# Channel and fringe delays of a FinFET from its transit frequency

## Transit frequency with series resistance

In the model FinFET treated here the gate carries a channel charge and a fringe charge, the second induced by the source and drain regions that face it across the spacers. The transistor is a linear, quasi-static, three-terminal element without gate leakage or body coupling. Its internal source and drain nodes are joined to the terminals by resistances $R_s$ and $R_d$, with $R=R_s+R_d$. If $v_g$, $v_s$ and $v_d$ are the small-signal potentials of the gate and the two internal nodes, the channel current and the gate charge are

$$
i=g_m(v_g-v_s)+g_{ds}(v_d-v_s),\qquad q_g=C_{gs}(v_g-v_s)+C_{gd}(v_g-v_d). \tag{1}
$$

The capacitances $C_{gs}$ and $C_{gd}$ include all fringe parts that end on the internal nodes.

Signals vary as $e^{j\omega t}$ with $\omega=2\pi f$, and terminal currents flow inward, so the gate current is $i_g=j\omega q_g$. The current gain $h_{21}=i_d/i_g$ is taken with the source and drain terminals at signal ground. The transit frequency and the delay $\tau$ are defined by extrapolation from low frequency:

$$
f_T=\lim_{f\to0}f\,|h_{21}|,\qquad \tau=\frac{1}{2\pi f_T}=\lim_{\omega\to0}\frac{q_g}{i_d}. \tag{2}
$$

In this limit displacement currents drop out of the node equations, leaving $i_d=i$, $v_s=R_si$ and $v_d=-R_di$. The first of Eqs. (1) then gives

$$
v_g-v_s=\frac{1+Rg_{ds}}{g_m}\,i,\qquad v_g-v_d=(v_g-v_s)+Ri. \tag{3}
$$

Inserting these differences into $q_g$ yields

$$
\frac{1}{2\pi f_T}=\frac{(C_{gs}+C_{gd})\,[1+(R_s+R_d)g_{ds}]}{g_m}+C_{gd}(R_s+R_d). \tag{4}
$$

The transconductance seen at the terminals, $G_m=i/v_g$, follows from Eq. (3). The terminal output conductance $G_d=i/v$ follows from Eq. (1) with $v_g=0$, $v_s=R_si$ and $v_d=v-R_di$, where $v$ is the signal on the drain terminal:

$$
G_m=\frac{g_m}{D},\qquad G_d=\frac{g_{ds}}{D},\qquad D=1+g_mR_s+g_{ds}R. \tag{5}
$$

A fringe capacitance $C_x$ that runs from the gate directly to the source or drain terminal holds the charge $C_xv_g$. It adds $C_x/G_m$ to the right side of Eq. (4) and is not counted in $C_{gs}$ or $C_{gd}$.

## The problem

The following readings, made for this exercise, describe an n-channel silicon radio-frequency FinFET with a 20 nm gate. The errors are independent standard deviations, and the applied gate voltages $V_1$ and $V_2$ are taken as error-free. The last three readings belong to one operating point in saturation.

| Quantity | Reading |
|---|---|
| Threshold voltage $V_T$ | 0.30 ± 0.01 V |
| On-resistance $R_1$ at $V_1$ = 0.50 V | 56.2 ± 0.5 Ω |
| On-resistance $R_2$ at $V_2$ = 0.80 V | 36.9 ± 0.4 Ω |
| Off-state gate capacitance $C_{\rm off}$ | 4.82 ± 0.14 fF |
| Terminal transconductance $G_m$ | 15.9 ± 0.2 mS |
| Terminal output conductance $G_d$ | 0.64 ± 0.03 mS |
| Extrapolated transit frequency $f_T$ | 315 ± 6 GHz |

Interpret them under four assumptions.

1. The device is symmetric: $R_s=R_d=R/2$, and a fringe capacitance $C_f$ joins the gate to each internal node. Neither $R$ nor $C_f$ depends on bias.
2. In the off state the channel carries no charge or current, so $C_{\rm off}=2C_f$.
3. In saturation the channel adds $C_{ch}$ on the source side and nothing on the drain side: $C_{gs}=C_{ch}+C_f$ and $C_{gd}=C_f$.
4. At vanishing drain bias the on-resistance is $R+K/(V_{GS}-V_T)$, with constant $K$.

Find $R$, $C_f$, $g_m$, $g_{ds}$ and $C_{ch}$ with their errors. Find also the intrinsic transit frequency $f_i=g_m/(2\pi C_{ch})$, which is the value of Eq. (4) for $R=0$ and $C_f=0$. All inferred values are those of this model.

## Inversion

With the overdrives $U_k=V_k-V_T$, assumption 4 reads $U_kR_k=U_kR+K$ for $k=1,2$. Subtraction removes $K$:

$$
R=\frac{U_2R_2-U_1R_1}{U_2-U_1}. \tag{6}
$$

This gives $R$ = 24.0 Ω. The remaining steps use four dimensionless combinations,

$$
u=\frac{G_mR}{2},\qquad w=G_dR,\qquad \Delta=1-u-w,\qquad p=\frac{C_{\rm off}}{G_m\tau}.
$$

Dividing the expression for $D$ in Eq. (5) by $D$ gives $1=1/D+u+w$. Hence $1/D=\Delta$ and

$$
g_m=\frac{G_m}{\Delta},\qquad g_{ds}=\frac{G_d}{\Delta}. \tag{7}
$$

Equation (5) also gives $(1+Rg_{ds})/g_m=1/G_m-R/2$, which turns Eq. (4) into

$$
\tau=(C_{ch}+2C_f)\left(\frac{1}{G_m}-\frac R2\right)+C_fR=\frac{C_{\rm off}}{G_m}+\frac{(1-u)\,C_{ch}}{G_m}. \tag{8}
$$

Thus $p$ is the fraction of the delay that is due to the fringe capacitance. Solving for the channel capacitance,

$$
C_{ch}=G_m\tau\,\frac{1-p}{1-u},\qquad f_i=f_T\,\frac{1-u}{(1-p)\,\Delta}. \tag{9}
$$

The readings give $\tau$ = 0.505 ps, $u$ = 0.191, $w$ = 0.0154, $\Delta$ = 0.794 and $p$ = 0.600. Since $R>0$, $\Delta>0$ and $p<1$, the inferred conductances and capacitances are positive.

The fringe enters Eq. (8) as $C_{\rm off}/G_m$, which is also what it would add if it ended on the terminals. Equal shares of $C_f$ on the two sides can therefore be moved across the resistors without changing any reading. The data do not locate the ends of the fringe field, and the inferred parameters do not depend on that location.

## Propagation of errors

Errors are carried to first order. A change of $V_T$ shifts both overdrives and leaves their difference fixed, so Eq. (6) gives $\partial R/\partial V_T=(R_1-R_2)/(U_2-U_1)$. Together with the derivatives with respect to $R_1$ and $R_2$, this yields

$$
\sigma_R^2=\frac{U_1^2\sigma_{R_1}^2+U_2^2\sigma_{R_2}^2+(R_1-R_2)^2\sigma_{V_T}^2}{(U_2-U_1)^2}. \tag{10}
$$

Because $R$ uses none of the other four readings, the five quantities $x=f_T,\ C_{\rm off},\ G_m,\ G_d,\ R$ have independent errors. For an inferred quantity $y$,

$$
\left(\frac{\sigma_y}{y}\right)^2=\sum_x S_{yx}^2\left(\frac{\sigma_x}{x}\right)^2,\qquad S_{yx}=\frac{\partial\ln y}{\partial\ln x}. \tag{11}
$$

The definitions of $u$, $w$ and $p$ imply

$$
\frac{du}{u}=d\ln G_m+d\ln R,\qquad \frac{dw}{w}=d\ln G_d+d\ln R,\qquad \frac{dp}{p}=d\ln C_{\rm off}+d\ln f_T-d\ln G_m .
$$

Logarithmic differentiation of Eqs. (7) and (9) then gives the sensitivities $S_{yx}$. The column for $f_i$ is that for $g_m$ minus that for $C_{ch}$.

| $x$ | $g_m$ | $g_{ds}$ | $C_{ch}$ | $f_i$ |
|---|---|---|---|---|
| $f_T$ | $0$ | $0$ | $-\frac{1}{1-p}$ | $\frac{1}{1-p}$ |
| $C_{\rm off}$ | $0$ | $0$ | $-\frac{p}{1-p}$ | $\frac{p}{1-p}$ |
| $G_m$ | $\frac{1-w}{\Delta}$ | $\frac{u}{\Delta}$ | $\frac{1}{1-p}+\frac{u}{1-u}$ | $-\frac{p}{1-p}+\frac{uw}{(1-u)\Delta}$ |
| $G_d$ | $\frac{w}{\Delta}$ | $\frac{1-u}{\Delta}$ | $0$ | $\frac{w}{\Delta}$ |
| $R$ | $\frac{u+w}{\Delta}$ | $\frac{u+w}{\Delta}$ | $\frac{u}{1-u}$ | $\frac{w}{(1-u)\Delta}$ |

Equations (6) to (11), with $C_f=C_{\rm off}/2$, give the solution:

| Parameter | Inferred value | Relative error |
|---|---|---|
| $R$ | 24.0 ± 1.0 Ω | 4.1 % |
| $C_f$ | 2.41 ± 0.07 fF | 2.9 % |
| $g_m$ | 20.0 ± 0.4 mS | 1.9 % |
| $g_{ds}$ | 0.81 ± 0.04 mS | 4.9 % |
| $C_{ch}$ | 4.0 ± 0.3 fF | 7.4 % |
| $f_i$ | 803 ± 54 GHz | 6.7 % |

## What the data determine

An overestimate of $R$ raises both $g_m$ and $C_{ch}$, with sensitivities 0.260 and 0.236. In their ratio the difference remains, so the sensitivity of $f_i$ to $R$ is 0.024. The errors of $g_m$ and $C_{ch}$ are correlated through $R$ and $G_m$. Adding them in quadrature as if they were independent would give 7.6 % for $f_i$, which overstates its error.

The channel delay is what remains after the fringe delay has been subtracted from $\tau$. This subtraction multiplies the relative error of $f_T$ by 2.50 and that of $C_{\rm off}$ by 1.50, and these two readings supply 92 % of the variance of $f_i$. Both factors grow without bound as $p\to1$: at fixed relative errors of the readings, a larger fringe fraction leaves the channel less well determined.

With the fringe on the internal nodes, Eq. (4) divides the delay into four parts:

| Term | Delay (ps) |
|---|---|
| Channel, $C_{ch}/g_m$ | 0.198 |
| Fringe, $2C_f/g_m$ | 0.241 |
| Output conductance, $(C_{ch}+2C_f)Rg_{ds}/g_m$ | 0.009 |
| Gate–drain charging, $C_fR$ | 0.058 |

With the other parameters held fixed, halving $R$ raises $f_T$ from 315 GHz to 337 GHz, while halving $C_f$ raises it to 450 GHz. For this model device, halving the fringe capacitance gives the larger gain.

The transit frequency $f_T$ from Eq. (4) is plotted with $R$, $C_f$ or both reduced to a fraction $\lambda$ of their inferred values, at fixed $g_m$, $g_{ds}$ and $C_{ch}$. Removing the series resistance entirely raises $f_T$ only to 363 GHz. Removing the fringe capacitance instead gives 787 GHz, close to the intrinsic $f_i$ = 803 GHz that is reached when both vanish.

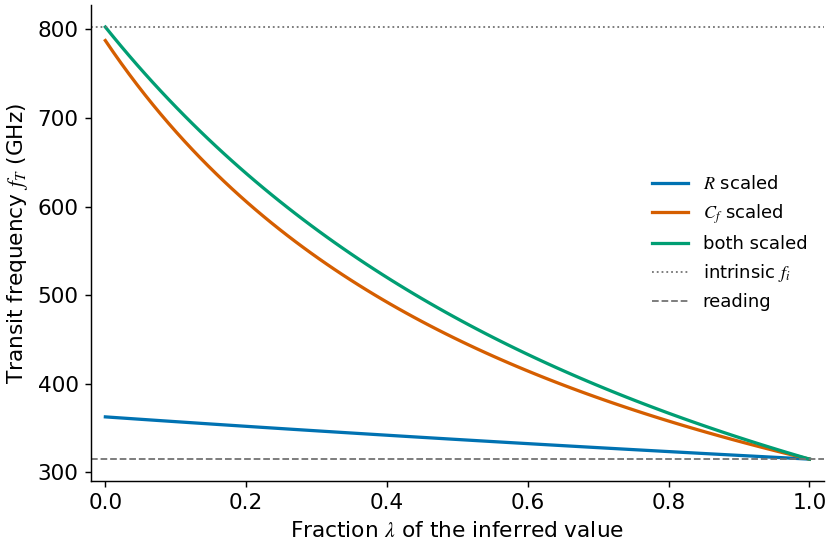

